## Varactor LC circuit: what if the capacitor voltage is not linear in the charge?

**Question.** My circuit has a constant inductance $L$ and a capacitance $C(t)$ set by a varactor. With charge $q$ as coordinate and flux $p=-i\hbar\,\partial_q$ as momentum,
$$H=\frac{p^2}{2L}+\frac{L\,\omega(t)^2q^2}{2},\qquad \omega^2=\frac1{LC}.$$
If $\ddot b+\omega^2b=\omega_0^2/b^3$, then
$$I=\frac{(bp-L\dot b q)^2}{2L}+\frac{L\omega_0^2q^2}{2b^2}$$
is conserved, and the states
$$\psi_n=b^{-1/2}\,\phi_n(q/b)\,\exp\!\Big[\frac{iL\dot b q^2}{2\hbar b}-i\big(n+\tfrac12\big)\omega_0\tau\Big],\qquad \tau=\int_0^t\frac{dt'}{b^2},$$
are exact, where $\phi_n$ are the oscillator eigenfunctions for $L,\omega_0$. This takes the voltage as $q/C$. What does an extra voltage $gq^3$ do?

---

**Answer.** It makes the state leave $\psi_0$ at first order in $g$, by a phase and by admixtures of $\psi_2$ and $\psi_4$.

**Where linearity enters.** The extra voltage adds the energy $gq^4/4$. Put $\xi=q/b$ and $\psi=b^{-1/2}e^{iL\dot bq^2/2\hbar b}\chi(\xi,\tau)$. The Schrödinger equation becomes
$$i\hbar\,\partial_\tau\chi=\Big[-\frac{\hbar^2}{2L}\partial_\xi^2+\frac L2\,b^3(\ddot b+\omega^2b)\,\xi^2+\frac g4\,b^6\xi^4\Big]\chi .$$
The Ermakov equation turns the coefficient of $\xi^2$ into the constant $L\omega_0^2/2$. For $g=0$ the bracket is then $I$, with stationary states $\phi_n$. The quartic term keeps its factor $b^6$ and does not commute with $I$, so $I$ is no longer conserved.

**First correction.** Start in $\phi_0$ with $b(0)=1$, $\dot b(0)=0$, and write $\psi=\sum_k c_k\psi_k$. Since $d\tau=dt/b^2$, first order in $g$ gives
$$c_k=\delta_{k0}-\frac{ig}{4\hbar}\langle k|\xi^4|0\rangle\int_0^t b^4e^{ik\omega_0\tau}\,dt'.$$
With $\sigma^2=\hbar/(2L\omega_0)$, and $\phi_k$ real with positive leading coefficient, the matrix elements are $3\sigma^4$, $6\sqrt2\,\sigma^4$ and $2\sqrt6\,\sigma^4$ for $k=0,2,4$, and zero otherwise.

**A capacitance step.** Let $C$ jump from $C_0$ to $C_1$ at $t=0$, with $\omega_0^2=1/LC_0$, $\omega_1^2=1/LC_1$ and $r=\omega_0/\omega_1$. Pinney's solution is
$$b^2=\cos^2\omega_1t+r^2\sin^2\omega_1t,\qquad b\,e^{i\omega_0\tau}=\cos\omega_1t+ir\sin\omega_1t .$$
After $N$ whole periods of $b$, $t=N\pi/\omega_1$, the integrals are $t$ times
$$A_0=\frac{3+2r^2+3r^4}8,\quad A_2=\frac{3(1-r^4)}8,\quad A_4=\frac{3(1-r^2)^2}8 .$$
Hence
$$c_0=1-3i\Lambda A_0,\quad c_2=-6\sqrt2\,i\Lambda A_2,\quad c_4=-2\sqrt6\,i\Lambda A_4,\qquad \Lambda=\frac{g\sigma^4t}{4\hbar}.$$

**Size.** Take a model circuit with $L=$ 1 nH, $C_0=$ 1 pF, $C_1=$ 2 pF and $N=$ 10000, so $t=$ 1.40 µs. Let $g=1/(C_0^3V_s^2)$, unchanged by the step: while $C=C_0$, the cubic voltage equals the linear one at $q=C_0V_s$, with an assumed $V_s=$ 1 V. Then
$$\Lambda=\frac{\hbar\omega_0^2t}{16\,C_0V_s^2}.$$

| First-order correction | Magnitude |
|---|---|
| phase of $c_0$ (rad) | 6.60 × 10⁻⁸ |
| $\lvert c_2\rvert$ | 8.84 × 10⁻⁸ |
| $\lvert c_4\rvert$ | 1.70 × 10⁻⁸ |

The admixture of $\psi_2$ exceeds the phase correction, so a phase shift alone would miss the largest part. The probability of having left $\psi_0$ is, to lowest order, $|c_2|^2+|c_4|^2=$ 8.10 × 10⁻¹⁵. At whole periods of $b$ the amplitudes grow as $t$ and this probability as $t^2$, as long as first order in $g$ holds.

$C_1$ is varied in the plot of the three corrections, with $L=$ 1 nH, $C_0=$ 1 pF, $V_s=$ 1 V and $N=$ 10000 held fixed, so that $t=N\pi/\omega_1$ changes along with $C_1$. Without a step, at $C_1=C_0$, both admixtures vanish and only the phase remains. The admixture of $\psi_2$ overtakes the phase once $C_1$ falls below 0.609 pF or rises above 1.64 pF.

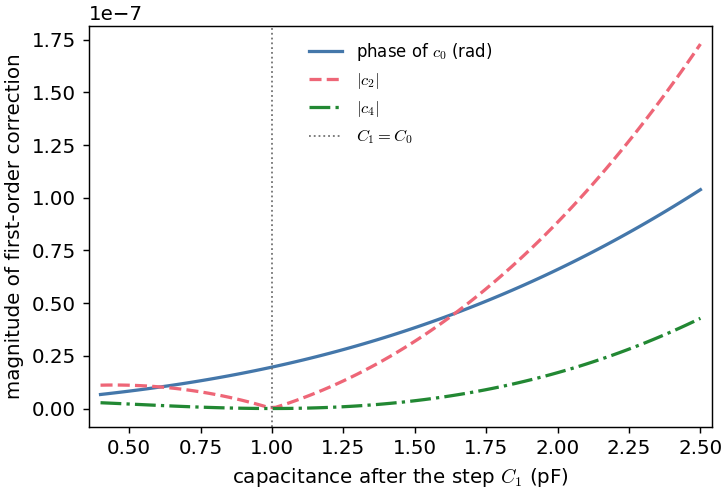

